Level crossings and Berry holonomy by time-reversal class

Premises and conventions

H(R) is a Hermitian matrix that depends smoothly on N real parameters R. Time reversal T is antiunitary, ⟨Ta|Tb⟩ = ⟨b|a⟩, and independent of R. A family has the symmetry T if T commutes with H(R) at every R. The three classes are T² = +1, no T, and T² = −1; further symmetries are imposed where they are named. K denotes complex conjugation of components, σx, σy, σz are the Pauli matrices, and τx, τy, τz are a second set of them. Angular momenta are in units of ħ.

The group of levels under study is separated from all others by a gap. If a crossing within the group requires n real equations with linearly independent gradients, the implicit function theorem makes the crossing set a manifold of dimension N − n. The number n is its codimension. The general counts below assume this independence.

For a level with orthonormal eigenvectors u_a(R), define the connection and the curvature by

A_ab = i⟨u_a|du_b⟩,  F = dA − iA∧A.

A state ψ = Σ c_a u_a is parallel transported if ⟨u_a|dψ⟩ = 0, that is, dc = iAc. For a basis that is single-valued along a closed loop, the resulting map c → Uc is the holonomy. By the adiabatic theorem it is the evolution in the limit of slow motion, with the dynamical phase removed, provided the loop avoids the crossings. The Chern numbers on closed oriented surfaces of two and four dimensions are defined with the signs

C₁ = (1/2π) ∫ tr F,  C₂ = (1/8π²) ∫ tr F∧F,

the second for traceless F.

Problem 1. Two levels

Reduce the crossing of two levels to a 2 × 2 problem. Find its codimension without T and with T² = +1.

Solution. Let Π(R) be the projector on the group of levels and Π₀ its value at a point R₀. The gap makes Π(R) smooth. Near R₀ the operator

W = Π(R)Π₀[Π₀Π(R)Π₀]^(−1/2),

with the inverse root taken in the subspace at R₀, maps that subspace isometrically onto the one at R. It commutes with every symmetry of the family, because both projectors do. A basis chosen at R₀ is thus carried into a smooth basis in which the symmetries have constant matrices and H is a smooth block h(R). For two levels,

h = d₀ + d₁σx + d₂σy + d₃σz,  E± = d₀ ± |d|,  (1)

with real d₀ and d = (d₁, d₂, d₃). Without T a crossing requires d₁ = d₂ = d₃ = 0: the codimension is 3.

If T² = +1, both v + Tv and i(v − Tv) are invariant under T, and for v ≠ 0 at least one is nonzero. The orthogonal complement of an invariant vector is mapped into itself by T, so repetition gives an orthonormal invariant basis. In it T = K, and h is real. Then d₂ vanishes identically, and the two conditions d₁ = d₃ = 0 remain: the codimension is 2.

Problem 2. Two Kramers pairs

(a) Find the codimension for T² = −1. (b) Repeat the count for a molecule with an odd number of electrons whose geometries all keep one mirror plane (group Cs).

Solution. (a) Antiunitarity gives ⟨v|Tv⟩ = ⟨T²v|Tv⟩ = −⟨v|Tv⟩, so Tv is orthogonal to v. It has the same energy, and the levels come in Kramers pairs. A crossing of two pairs involves four states. In the basis (u₁, Tu₁, u₂, Tu₂), T = (1⊗ε)K with ε = −iσy.

Each 2 × 2 sub-block q of h must then satisfy εq*ε⁻¹ = q. This operation leaves the unit matrix unchanged, reverses the three Pauli matrices and conjugates the coefficients. Hence q is a real combination of 1, iσx, iσy and iσz, a real quaternion. The diagonal sub-blocks are also Hermitian, so they are real multiples of 1. Listing the rows of the block matrix,

h = d₀ + [[d₅, q†], [q, −d₅]],  q = d₄ + i(d₁σx + d₂σy + d₃σz).  (2)

Equivalently h = d₀ + Σ d_aΓ_a, with

Γ₁ = τy⊗σx, Γ₂ = τy⊗σy, Γ₃ = τy⊗σz, Γ₄ = τx⊗1, Γ₅ = τz⊗1.

These five matrices anticommute in pairs and square to 1. Therefore (h − d₀)² = |d|², where d now has five components, and the pairs lie at d₀ ± |d|. The codimension is 5.

The three counts have one form. One condition makes the diagonal entries equal, and β more remove the off-diagonal entry, which is real (β = 1), complex (β = 2) or a quaternion (β = 4). The codimension is β + 1 = 2, 3, 5.

(b) The reflection M is the inversion times a rotation by π about the normal to the plane. It commutes with T, and M² is a rotation by 2π, which is −1 for an odd number of electrons. If Mu = iu, then M(Tu) = T(iu) = −iTu. Time reversal thus joins the two conjugate one-dimensional representations of the double group, M = +i and M = −i, into one two-dimensional corepresentation.

Choose u₁ and u₂ with M = +i, so that M = 1⊗iσz. This matrix commutes with Γ₃, Γ₄, Γ₅ and anticommutes with Γ₁, Γ₂. Hence d₁ = d₂ = 0 identically, and the codimension within the Cs geometries is 3. The sector M = +i holds a complex Hermitian 2 × 2 block with off-diagonal entry d₄ + id₃, and the sector M = −i holds its complex conjugate.

Problem 3. The monopole and the sign

Find the holonomy of the levels of (1), (a) without T, in a basis independent of R, and (b) with T² = +1.

Solution. (a) Write d = |d|(sin θ cos φ, sin θ sin φ, cos θ). The eigenvectors

u₊ = (cos(θ/2), e^(iφ) sin(θ/2)),  u₋ = (−e^(−iφ) sin(θ/2), cos(θ/2))

are smooth and single-valued for θ < π. Differentiation gives

A± = ∓sin²(θ/2) dφ,  F± = ∓(1/2) sin θ dθ∧dφ.

The curvature is the flux of the monopole field ∓d/(2|d|³), centred on the crossing. The holonomy is the element e^(iγ) of U(1) with

γ± = ∓Ω/2,  Ω = ∮ (1 − cos θ) dφ,  (3)

where Ω is the oriented solid angle of the loop seen from d = 0. On a sphere around the crossing, oriented by dθ∧dφ, the flux is ∓2π and C₁ = ∓1.

(b) A nondegenerate level has a T-invariant unit eigenvector u, fixed up to sign. The product ⟨u|du⟩ is real by this invariance and imaginary by normalisation, so it vanishes. Continuing u smoothly is therefore parallel transport, and after a loop u returns as +u or −u.

To find the sign, put d₃ = |d| cos χ and d₁ = |d| sin χ. The real eigenvectors are

u₊ = (cos(χ/2), sin(χ/2)),  u₋ = (−sin(χ/2), cos(χ/2)).  (4)

If χ increases by 2πw around the loop, both are multiplied by

U = (−1)^w.  (5)

This argument also holds in a T-invariant basis that depends on R, provided the basis is smooth and single-valued, since the vectors (4) are then still T-invariant.

Problem 4. Holonomy of a Kramers pair

Show that the holonomy of a Kramers pair lies in SU(2). For (2), in a basis independent of R, find the connection and two loops whose holonomies do not commute.

Solution. In a basis (u, Tu) the diagonal entries of A are i⟨u|du⟩ and i⟨Tu|T du⟩ = i⟨du|u⟩ = −i⟨u|du⟩. Thus A is Hermitian and traceless, and the solution of dc = iAc is given by a unitary matrix of determinant 1.

For (2) put d₅ = |d| cos θ and q = |d| sin θ g, where

g = n₄ + i(n₁σx + n₂σy + n₃σz),  n₁² + n₂² + n₃² + n₄² = 1.

The matrix g runs over SU(2), a unit sphere S³. Multiplication by (2) shows that the upper and lower pairs are the columns of the 4 × 2 matrices

V₊ = [cos(θ/2) 1 ; sin(θ/2) g],  V₋ = [−sin(θ/2) g† ; cos(θ/2) 1],

where the semicolon separates the top and bottom sub-blocks. For the upper pair,

A = iV₊†dV₊ = ifω,  f = sin²(θ/2),  ω = g†dg.  (6)

For the lower pair g is replaced by g†.

Take the loop g = exp(itσx), 0 ≤ t ≤ 2π, at fixed θ. Along it A = −fσx dt for the upper pair, so U = exp(−2πifσx). At θ = π/3, f = 1/4 and U = −iσx. The loop g = exp(itσy) starts at the same point and gives −iσy. These two holonomies anticommute, so the two orders of the loops give final state vectors of opposite sign.

Problem 5. The J = 3/2 quadrupole Hamiltonian

Let H = Σ Q_ij J_i J_j for angular momentum J = 3/2, with Q real, symmetric and traceless. Show that H has the form (2), and find C₂ of each pair on a surface of constant tr Q² > 0.

Solution. With T = exp(−iπJy)K, the states |m⟩ in the order |3/2⟩, |−3/2⟩, |−1/2⟩, |1/2⟩ form a basis (u₁, Tu₁, u₂, Tu₂). The nonzero elements of J₊ = Jx + iJy are ⟨3/2|J₊|1/2⟩ = ⟨−1/2|J₊|−3/2⟩ = √3 and ⟨1/2|J₊|−1/2⟩ = 2. Multiplying out gives

JyJz + JzJy = √3 Γ₁,  JzJx + JxJz = −√3 Γ₂,  JxJy + JyJx = √3 Γ₃,
Jx² − Jy² = √3 Γ₄,  Jz² − 5/4 = Γ₅.

Using Jx² + Jy² + Jz² = 15/4 and tr Q = 0, we obtain (2) with d₀ = 0 and

d = (√3 Q_yz, −√3 Q_zx, √3 Q_xy, (√3/2)(Q_xx − Q_yy), (3/2)Q_zz).

This linear map is invertible, and |d|² = (3/2) tr Q². The surface is therefore a sphere S⁴ around the fourfold degeneracy at Q = 0. Orient it so that dθ∧dn₁∧dn₂∧dn₃ is positive at g = 1.

Since dω = −ω∧ω, the connection (6) has the curvature

F = i[df∧ω − f(1 − f) ω∧ω].

In tr F∧F the term with two factors df vanishes. So does the term tr ω⁴, because moving one ω through the other three changes the sign while the trace is cyclic. The two cross terms give

tr F∧F = 2f(1 − f) df∧tr ω³,

with powers of ω understood as wedge products.

At g = 1, ω = i(σx dn₁ + σy dn₂ + σz dn₃). With tr(σxσyσz) = 2i, the six orderings add up to tr ω³ = 12 dn₁∧dn₂∧dn₃. Both ω and the volume element of S³ are unchanged when g is multiplied from the left by a constant element of SU(2), so tr ω³ is 12 times the volume element everywhere. The volume of S³ is 2π², whence ∫ tr ω³ = 24π².

The basis V₊ is singular at the pole θ = π, but tr F∧F is independent of the basis and smooth, so omitting that point does not alter the integral. From pole to pole f runs from 0 to 1, and ∫ f(1 − f) df = 1/6. Thus

C₂ = (1/8π²) × 2 × (1/6) × 24π² = +1

for the upper pair. Replacing g by g† reverses n₁, n₂ and n₃ and hence the sign of tr ω³. The lower pair has C₂ = −1.

The results so far are:

T² = +1: codimension 2; the holonomy is the sign (−1)^w.
No T: codimension 3; the holonomy lies in U(1), with C₁ = ∓1 on S² for the upper and lower level.
T² = −1: codimension 5, or 3 within odd-electron Cs geometries; the holonomy lies in SU(2), with C₂ = ±1 on S⁴ for the upper and lower pair of the quadrupole Hamiltonian.

Problem 6. The class of H₃ and its crossing seam

Consider H₃ with clamped nuclei, no external field and a spin-independent electronic Hamiltonian, so without spin-orbit coupling. (a) Find the codimension of a crossing between two spin doublets that have the same parity under reflection of the electron positions in the nuclear plane. (b) Locate the crossing in the following assumed exchange model. Each nucleus carries one singly occupied orbital; the three orbitals are real, orthonormal and even under the reflection. The Hamiltonian is

H = E₀ + X₁P₁ + X₂P₂ + X₃P₃.

Here P_k exchanges the spins on the two nuclei other than k, r_k is the distance between those nuclei, X_k = X(r_k) with X a smooth function of negative slope, and E₀ is a smooth scalar function of the geometry.

Solution. (a) For three electrons with total spin S, T = exp(−iπSy)K has T² = −1. A spin-independent Hamiltonian also commutes with the spin rotation exp(−iπSy), and therefore with K itself. Since K commutes with S² and Sz, it acts within the sector S = 1/2, Sz = 1/2, and K² = +1. The Kramers partners lie in the sector Sz = −1/2, which repeats the same spectrum. The spatial reflection is a multiple of the unit matrix on two states of equal parity and imposes no restriction on their block.

Problem 1 therefore applies, with K as the antiunitary symmetry, and the codimension is 2. The shape of the triangle has N = 3 coordinates, so the crossings form curves, called seams. Without spin-rotation symmetry, Problem 2(b) would apply instead, because the nuclear plane is a mirror plane, and its three conditions would leave isolated points.

(b) Let |k⟩ be the state with spin down on nucleus k and spin up on the other two. The sum |1⟩ + |2⟩ + |3⟩ belongs to S = 3/2. The doublets are spanned by the orthogonal combinations

e₁ = (2|3⟩ − |1⟩ − |2⟩)/√6,  e₂ = (|2⟩ − |1⟩)/√2.

Applying the exchanges to them gives, with Pauli matrices acting on (e₁, e₂),

P_k = cos(2πk/3) σz + sin(2πk/3) σx.

The block has the form (1), with d₀ = E₀, d₂ = 0 and

d₃ = X₃ − (X₁ + X₂)/2,  d₁ = (√3/2)(X₁ − X₂).  (7)

The gap Δ = 2|d| satisfies

Δ² = 2[(X₁ − X₂)² + (X₂ − X₃)² + (X₃ − X₁)²].  (8)

It vanishes if and only if X₁ = X₂ = X₃, which for monotonic X means r₁ = r₂ = r₃. The seam of the model is the line of equilateral triangles.

Problem 7. The cone and the holonomy of H₃

For the model of Problem 6, show that the intersection is conical, and find the holonomy of a loop around the seam and the boundary condition it imposes on the nuclear motion. Evaluate the gap for X(r) = X₀ exp[−(r − r₀)/λ], with the assumed parameters X₀ = 1 eV, r₀ = 1 Å and λ = 0.5 Å.

Solution. Describe the triangle by its mean side s and polar coordinates ρ, φ around the seam:

r_k = s − ρc_k,  c_k = cos(φ − 2πk/3).

Since c₁ + c₂ + c₃ = 0, the triangle inequalities read s + 2ρc_k > 0, and they hold around the whole circle if ρ < s/2. To first order in ρ, X_k = X(s) + |X′(s)|ρc_k, and (7) becomes

d₃ = (3/2)|X′(s)|ρ cos φ,  d₁ = (3/2)|X′(s)|ρ sin φ.

The two gradients are independent, as the count of conditions requires. To this order Δ = 3|X′(s)|ρ in every direction φ, so the two surfaces form a double cone.

Take the circle s = r₀, ρ = 0.1 Å. For the exponential model the first-order gap is 3X₀ρ/λ = 0.600 eV. Equation (8), without expansion, gives

Δ = 2X₀[exp(ρ/λ) − exp(−ρ/2λ)] = 0.633 eV at φ = 0,
Δ = 2X₀[exp(ρ/2λ) − exp(−ρ/λ)] = 0.573 eV at φ = π.

The two doublets touch at the equilateral triangle and separate linearly, as the plot of E± − E₀ = ±Δ/2 along a cut through the seam shows. The cut runs along φ = π on the left and φ = 0 on the right, with s = r₀ = 1 Å, X₀ = 1 eV and λ = 0.5 Å. Near the seam the exact levels from (8) follow the first-order cone ±3X₀ρ/(2λ); farther out their gap is larger than that of the cone at φ = 0 and smaller at φ = π.

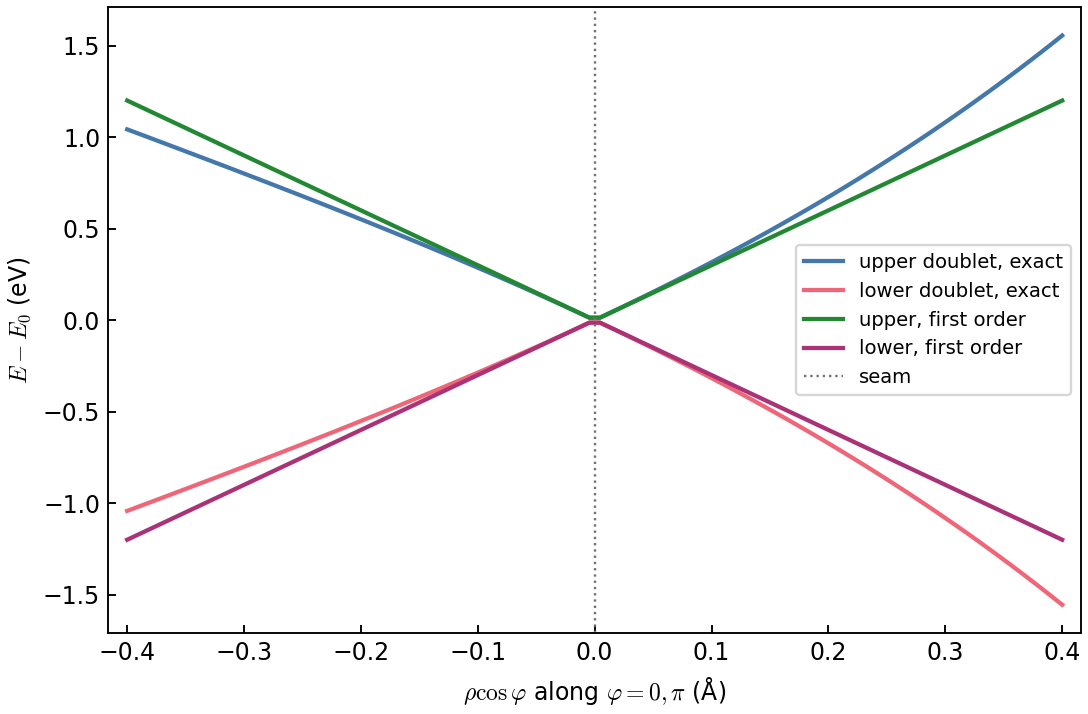

The winding number can also be found without expansion. From the form of P_k,

|d| cos(χ − φ) = d₃ cos φ + d₁ sin φ = Σ X_k c_k = Σ [X(s − ρc_k) − X(s)] c_k.

Because X decreases, each term of the last sum is positive unless its c_k vanishes, and the three c_k do not vanish together. For ρ > 0 the difference χ − φ can thus be kept between −π/2 and π/2, so χ winds as often as φ. By (5), both electronic states have the holonomy (−1)^w, where w is the number of turns around the seam. One turn gives −1, a Berry phase of π.

The sign can be read from three geometries on the circle. At φ = 2πk/3 the side r_k is the shortest and the other two are equal. Since P₁ + P₂ + P₃ = 0 in the block, h − E₀ is a positive multiple of P_k. The lower state has P_k = −1: it is the spin singlet on the short side. By (4), the overlaps of the lower states at χ = 0, 2π/3 and 4π/3, taken in cyclic order, are 1/2, 1/2 and −1/2. Their product, −1/8, is unchanged by any choice of the three phases. Passing the singlet once around the triangle with positive overlap at each step returns it with its sign reversed.

Finally, write the adiabatic molecular wave function as Ψ = ξu₋, with nuclear factor ξ and the real, smoothly continued electronic state u₋. Increasing φ by 2π at fixed s, ρ and orientation returns every nucleus to its position, so Ψ must return to its value. Since u₋ changes sign,

ξ(φ + 2π) = −ξ(φ).

The nuclear factor is therefore a superposition of the functions e^(imφ) with m = ±1/2, ±3/2, …: motion around the conical intersection of the H₃ model carries half-odd-integer quantum numbers.